# Choosing the first complex box length for a resonance

**Need.** A particle in an s-wave channel with the model potential $7.5\,r^2e^{-r}$ (atomic units) has a narrow resonance at $E_r$. A hard wall at $r=L$ turns the continuum into levels, which are to be continued from real to complex $L$ towards the resonance pole. At the first complex length, the resonance level must be recognisable by its smaller $|\operatorname{Im}E|$, with at least 0.05 bohr in hand. Interpolation from real $L$ amplifies data errors as $\operatorname{Im}L$ grows, so the smaller adequate value wins. The candidates are $\operatorname{Im}L=0.20$ and 0.36 bohr.

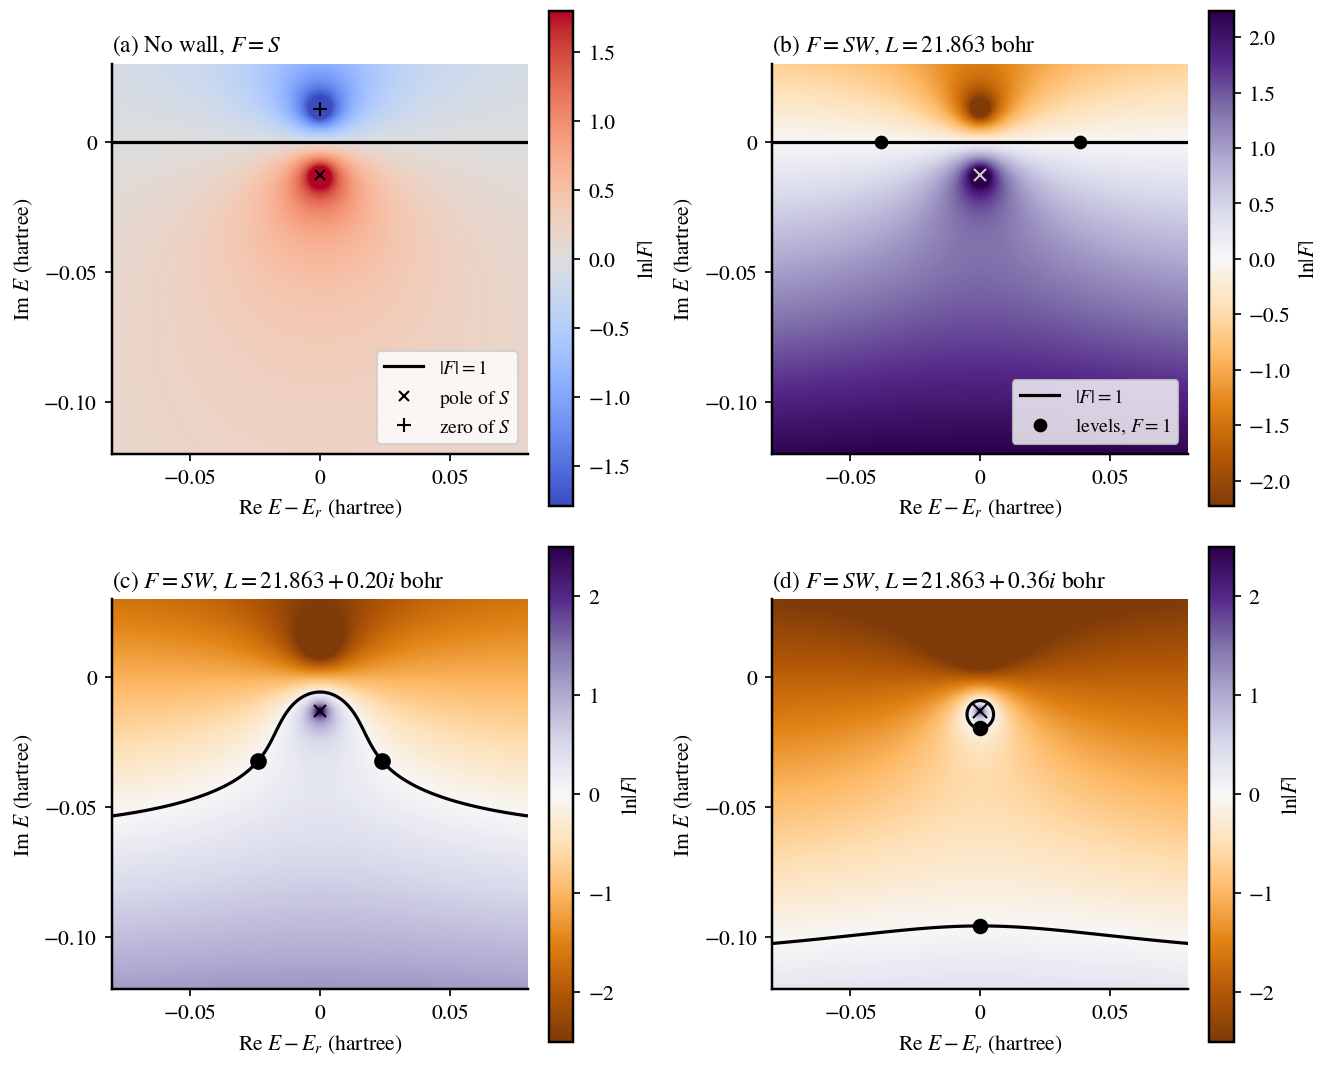

**The pole, panel (a).** The map shows the scattering factor $S$ in a one-pole model. Go straight down from the cross: the red fades all the way to the lower edge.

**The wall, panel (b).** The wall multiplies $S$ by $W=e^{2ikL}$, where $k$ is the wave number, and levels lie where $F=SW=1$. Below the real axis $|W|$ grows with depth. The same downward walk now crosses a lighter purple stretch before the colour deepens again. Its palest point on the centre line is a pass: lowest along the walk, highest from side to side.

**The control, panel (c).** With $k$ fixed at its resonance value, 2.618 bohr⁻¹, an imaginary length lowers the whole map evenly:

$$\Delta\ln|F|=-2k\,\operatorname{Im}L=-(5.236\ \text{bohr}^{-1})\operatorname{Im}L .$$

The minimum setting can therefore be found before any continuation: read $\ln|F|$ at the pass in (b) and divide by 5.236 bohr⁻¹. At that length the pass reaches zero and the two levels meet there.

In (c) the pass is still faintly purple, at about $+0.3$. One unbroken contour carries both levels, and their heights show why the selection rule cannot work. This candidate falls short by about $0.3/5.236\approx0.06$ bohr.

**The separation, panel (d).** The pass has turned pale orange, and the contour has split into a ring around the pole and a separate curve far below. Each carries one level, so the smaller $|\operatorname{Im}E|$ now singles out the resonance. The colour at the pass measures the margin: there, at the lowest point on the centre line between the two contours, $\ln|F|\approx-0.5$, giving

$$\frac{0.5}{5.236\ \text{bohr}^{-1}}\approx0.10\ \text{bohr}.$$

**Choice.** Take $L=21.863+0.36i$ bohr. Its margin of about 0.10 bohr is twice the requirement. Direct diagonalisation at this length places the resonance level within 0.0002 hartree of the dot on the ring, so the simplified map is reliable enough for this decision.

**Use of the setting.** Compare the depths of that dot and the cross. Since the pole lies at $\operatorname{Im}E=-\Gamma/2$, taking the dot for the pole would make the width $\Gamma$ about half as large again as it should be. The chosen length identifies the branch; the width comes from following that branch to larger $\operatorname{Im}L$ and extrapolating to $W=0$.